\section*{Raw bit error rate of a single-level NOR cell with 3 V level separation}

\subsection*{Problem}

A model floating-gate NOR cell stores one bit as one of two threshold-voltage levels. The erased level stands for 1 and the programmed level for 0. A read returns 1 if the threshold voltage lies below a reference voltage, and 0 if it lies above. The data are as follows.

\begin{itemize}
\item The mean thresholds of the two levels are separated by $D=$ 3 V.
\item The mean threshold of the erased level is assumed to be $V_0=$ 2 V.
\item Both levels are Gaussian with the same standard deviation, assumed to be $s=$ 0.3 V.
\item The two levels are equally likely, and the reference lies midway between their means.
\item The array holds $N=$ 10⁸ bits.
\end{itemize}

Find (a) the raw bit error rate (RBER), which is the expected fraction of bits read wrongly before any correction; (b) the expected number of wrong bits in one read of the whole array; (c) the largest standard deviation for which the RBER does not exceed $p_{\mathrm t}=$ 10⁻⁹, with $D$ unchanged.

\subsection*{Solution}

\paragraph{Result.} Let a cell have $M=2^b$ equally likely Gaussian levels, with $b\ge 1$ an integer, equal spacing $D$, common standard deviation $s$ and midpoint references. Let the labels form a Gray code, so that the labels of adjacent levels differ in one bit. If each misread is counted as a step to an adjacent level, then
\begin{equation}
\mathrm{RBER}=\frac{2(M-1)}{M\log_2 M}\,Q\!\left(\frac{D}{2s}\right),
\qquad
Q(x)=\frac{1}{\sqrt{2\pi}}\int_x^\infty e^{-z^2/2}\,dz .
\label{eq:rber}
\end{equation}
For the single-level cell, $M=2$, this becomes
\begin{equation}
\mathrm{RBER}=Q\!\left(\frac{D}{2s}\right).
\label{eq:slc}
\end{equation}

\paragraph{Derivation.} Number the levels $k=0,\dots,M-1$, with means $V_k=V_0+kD$. The reference above level $k$ lies at $V_k+D/2$. A cell in level $k<M-1$ is read too high with probability
\begin{equation}
P_{\uparrow}=\int_{V_k+D/2}^{\infty}\frac{1}{s\sqrt{2\pi}}
\exp\!\left[-\frac{(V-V_k)^2}{2s^2}\right]dV .
\label{eq:tail}
\end{equation}
The density has the unit $\mathrm{V}^{-1}$ and $dV$ the unit V, so $P_{\uparrow}$ is a pure number. Substituting $z=(V-V_k)/s$, with $dV=s\,dz$, turns the lower limit into $D/(2s)$ and gives $P_{\uparrow}=Q(D/(2s))$. The Gaussian is symmetric about its mean, so a cell in level $k>0$ is read too low with the same probability.

The two lie on opposite sides of the mean and exclude each other. Each of the $M-2$ inner levels is therefore misread with probability $2Q$, and each of the two outer levels with probability $Q$, where $Q$ is taken at $D/(2s)$. The average over equally likely levels is
\begin{equation}
P_{\mathrm s}=\frac{(M-2)\,2Q+2Q}{M}=\frac{2(M-1)}{M}\,Q\!\left(\frac{D}{2s}\right).
\label{eq:symbol}
\end{equation}
A step to an adjacent level makes one of the $\log_2 M$ stored bits wrong. Dividing $P_{\mathrm s}$ by $\log_2 M$ gives equation (\ref{eq:rber}).

For $M=2$ the other level is the adjacent one, so the counting premise holds for every misread and equation (\ref{eq:slc}) follows from the Gaussian model without approximation. For $M>2$ a misread may cross several references. Since distinct levels have distinct labels, it still makes at least one bit wrong, and equation (\ref{eq:rber}) is then a lower bound on the full error rate.

\paragraph{(a) Error rate.} The reference lies at $V_0+D/2=$ 3.50 V. Its distance from either mean, in units of the standard deviation, is
\begin{equation}
\frac{D}{2s}=\frac{3\ \mathrm{V}}{2\times 0.3\ \mathrm{V}}=5 .
\end{equation}
With $Q(x)=\frac12\,\mathrm{erfc}(x/\sqrt2)$, equation (\ref{eq:slc}) gives an RBER of 2.87 × 10⁻⁷.

\paragraph{(b) Wrong bits in the array.} Expectations add, whether or not the errors of different cells are independent. The expected number of wrong bits is therefore $N\times\mathrm{RBER}=$ 28.7.

\paragraph{(c) Largest standard deviation.} The function $Q$ decreases strictly, so the equation $Q(x_{\mathrm t})=p_{\mathrm t}$ has one root. Solving it numerically gives $x_{\mathrm t}=$ 6.00. The condition $\mathrm{RBER}\le p_{\mathrm t}$ is equivalent to $D/(2s)\ge x_{\mathrm t}$, or
\begin{equation}
s\le s_{\max}=\frac{D}{2x_{\mathrm t}}
=\frac{3\ \mathrm{V}}{2\times 6.00}=0.250\ \mathrm{V}.
\end{equation}
This is smaller than the assumed $s$ by 16.6 percent. That reduction lowers the RBER by a factor of 287.

The RBER rises steeply with the standard deviation. The plot shows equation (\ref{eq:slc}) on a logarithmic scale against $s$, with the level separation held at $D=$ 3 V. The curve meets the target $p_{\mathrm t}$ at $s_{\max}=$ 0.250 V, and at the assumed $s=$ 0.3 V it lies above the target.

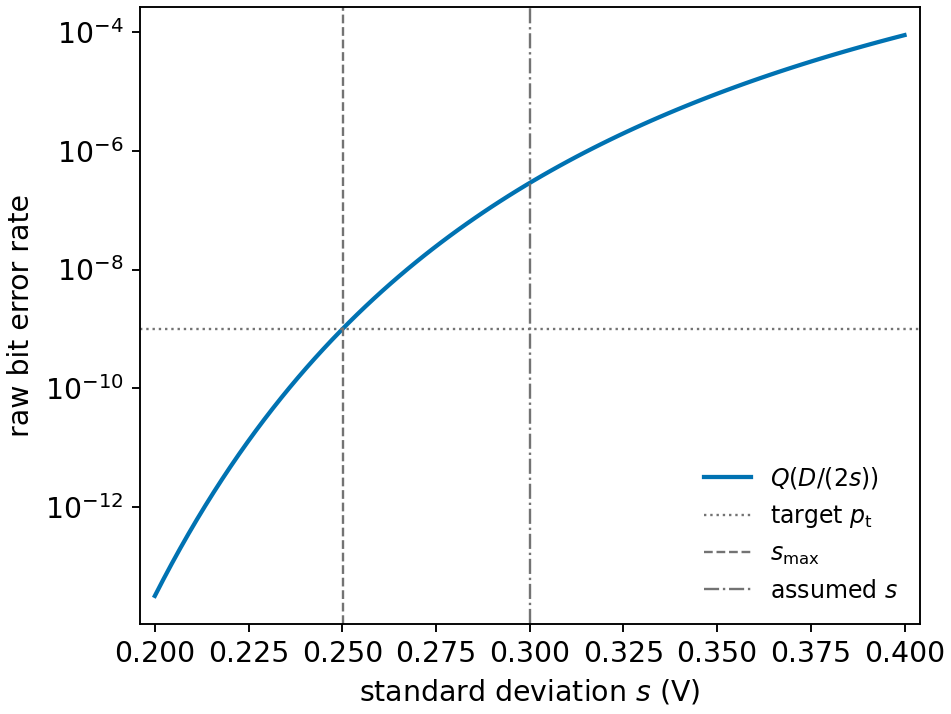

\paragraph{Answers for the model cell.} (a) The RBER is 2.87 × 10⁻⁷. (b) One read of the array gives 28.7 wrong bits on average. (c) The standard deviation may be at most 0.250 V.